## Does a lightly doped drain change the ionisation coefficient?

I am comparing two model n-channel transistors made in the same semiconductor at the same lattice temperature. One has an abrupt drain, the other a lightly doped drain (LDD) with a broadened field. In both, the field near the drain grows exponentially with a length $\ell$.

At fixed gate bias I take $V=V_{DS}-V_{Dsat}$ and $M=I_{sub}/I_D$, form $P=V\,dM/dV$, and plot $\ln P$ against $1/V$. The plots are straight lines with slope $-S$:

| Drain | $\ell$ (nm) | $S$ (V) |
|---|---|---|
| abrupt | 80 | 17.4 |
| LDD | 150 | 25.8 |

With $\alpha=A\,e^{-B/F}$ in a uniform field $F$, what is $B$ in the LDD device, and did the light doping change it?

---

## Answer

$B$ is 0.120 V/nm in both devices. The slope contains the energy relaxation length of the electrons as well as $\ell$.

**Premises.** Electrons travel towards $+x$, and $E$ is the magnitude of the accelerating field:

$$E(x)=E_m e^{x/\ell}\ (x\le 0),\qquad E(x)=0\ (x>0).$$

The voltage $V$ is the whole drop across this field, so $V=\int_{-\infty}^0E\,dx=\ell E_m$. The lengths and $V_{Dsat}$ stay fixed as $V_{DS}$ varies. Only primary channel electrons ionise, their current is the same at every $x$, and every generated hole reaches the substrate. Hence $M=\int\alpha\,dx$. The constants $A$ and $B$ belong to the semiconductor at the given lattice temperature.

### Wrong attempt

*This attempt is wrong; its error is located below.*

Put the local field into the ionisation law:

$$\alpha(x)=A\,e^{-B/E(x)}. \tag{1}$$

Integrating over $x\le0$ and differentiating with respect to $V$ gives

$$P=A\ell\,e^{-B\ell/V},\qquad B=\frac{S}{\ell}.$$

The abrupt drain then yields 0.217 V/nm and the LDD 0.172 V/nm. Wrong conclusion: light doping has lowered $B$, and the LDD device has a different ionisation coefficient.

### The symptom

The two devices share one semiconductor and one lattice temperature, so by the premises they share one $B$. Equation (1) then requires $S$ to be proportional to $\ell$. From the abrupt drain to the LDD, $\ell$ grows by a factor of 1.88, but $S$ grows by a factor of 1.48. The supposed material constant varies with the shape of the field.

### The faulty line

The fault is equation (1). It lets ionisation follow the field at the same point, whereas here it is to follow the electron temperature $T_e$, which depends on the field upstream. Dividing $S$ by $\ell$ then pushes this nonlocal effect into $B$.

### Mended derivation

Take the stationary energy balance without heat conduction, with a constant energy relaxation length $L_e$ common to both devices and lattice temperature $T_L$:

$$\frac{dT_e}{dx}+\frac{T_e-T_L}{L_e}=\frac{2q}{5k_B}E(x).$$

In a uniform region $T_e-T_L=(2qL_e/5k_B)F$. Define $E_{eff}$ as the uniform field that would give the local $T_e$. Substitution gives

$$L_e\frac{dE_{eff}}{dx}+E_{eff}=E(x).$$

The solution that stays bounded as $x\to-\infty$ and is continuous at $x=0$ is

$$E_{eff}=\frac{\ell}{\ell+L_e}E_m\times\begin{cases}e^{x/\ell}, & x\le0\\ e^{-x/L_e}, & x>0.\end{cases}$$

Since $\ell E_m=V$, the peak effective field is $V/(\ell+L_e)$. Now use $\alpha=A\,e^{-B/E_{eff}}$ and set $z=B(\ell+L_e)/V$. On the two sides, substitute $u=z\,e^{-x/\ell}$ and $u=z\,e^{x/L_e}$. The first side contributes a factor $\ell$, the hot-electron tail in the drain a factor $L_e$:

$$M=A(\ell+L_e)\int_z^\infty\frac{e^{-u}}{u}\,du.$$

Differentiating, with $dz/dV=-z/V$,

$$P=V\frac{dM}{dV}=A(\ell+L_e)\,\exp\!\left[-\frac{B(\ell+L_e)}{V}\right].$$

So the plot is a straight line, with

$$S=B(\ell+L_e),\qquad \frac{S}{\ell}=B\left(1+\frac{L_e}{\ell}\right).$$

The apparent $B$ is the true one multiplied by $1+L_e/\ell$. The two slopes separate the unknowns:

$$B=\frac{S_{LDD}-S_{abr}}{\ell_{LDD}-\ell_{abr}},\qquad L_e=\frac{S_{LDD}}{B}-\ell_{LDD}.$$

They give $B=$ 0.120 V/nm and $L_e=$ 65 nm.

The apparent coefficient $S/\ell$ falls towards the true $B$ as $\ell$ grows, yet stays above it over the whole range shown. The curve is $B(1+L_e/\ell)$ with $B=$ 0.120 V/nm and $L_e=$ 65 nm held fixed. The two points are the measured $S/\ell$ of the abrupt drain and the LDD; they lie on the curve because their slopes were used to find $B$ and $L_e$.

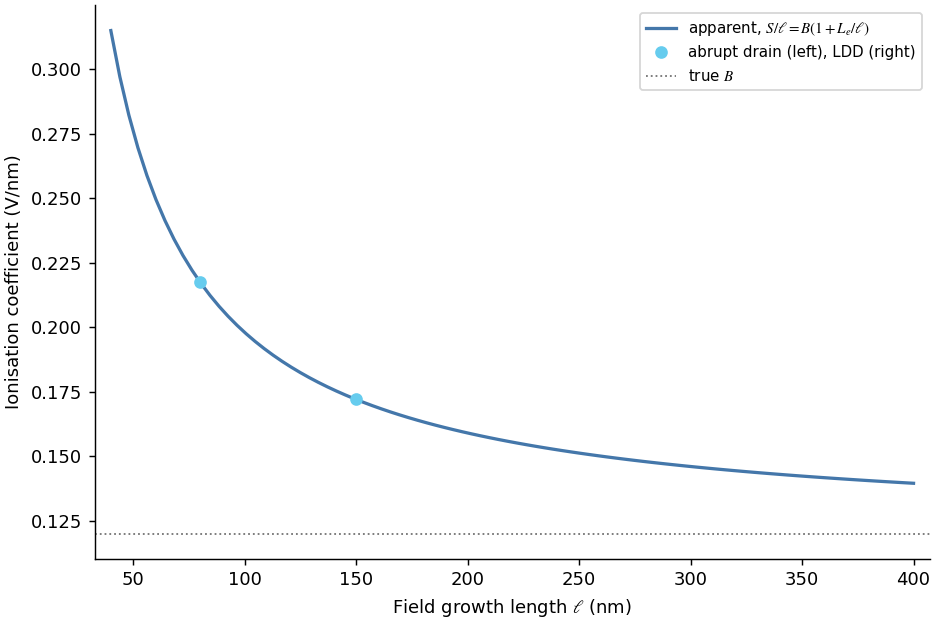

### Size of the error in the LDD device

The wrong attempt multiplies $B$ by 1.43, an overestimate of 43.3 %. It also misreads the prefactor: the intercept of $P$ at $1/V\to0$ is $A(\ell+L_e)$, and dividing it by $\ell$ inflates $A$ by the same factor.

For a uniform field $F$, the two errors combine to

$$\frac{\alpha_{wrong}}{\alpha}=\left(1+\frac{L_e}{\ell}\right)\exp\!\left(-\frac{BL_e}{\ell F}\right).$$

At $F=$ 0.03 V/nm this ratio is 0.253: the wrongly extracted coefficient is too small, although its prefactor is too large.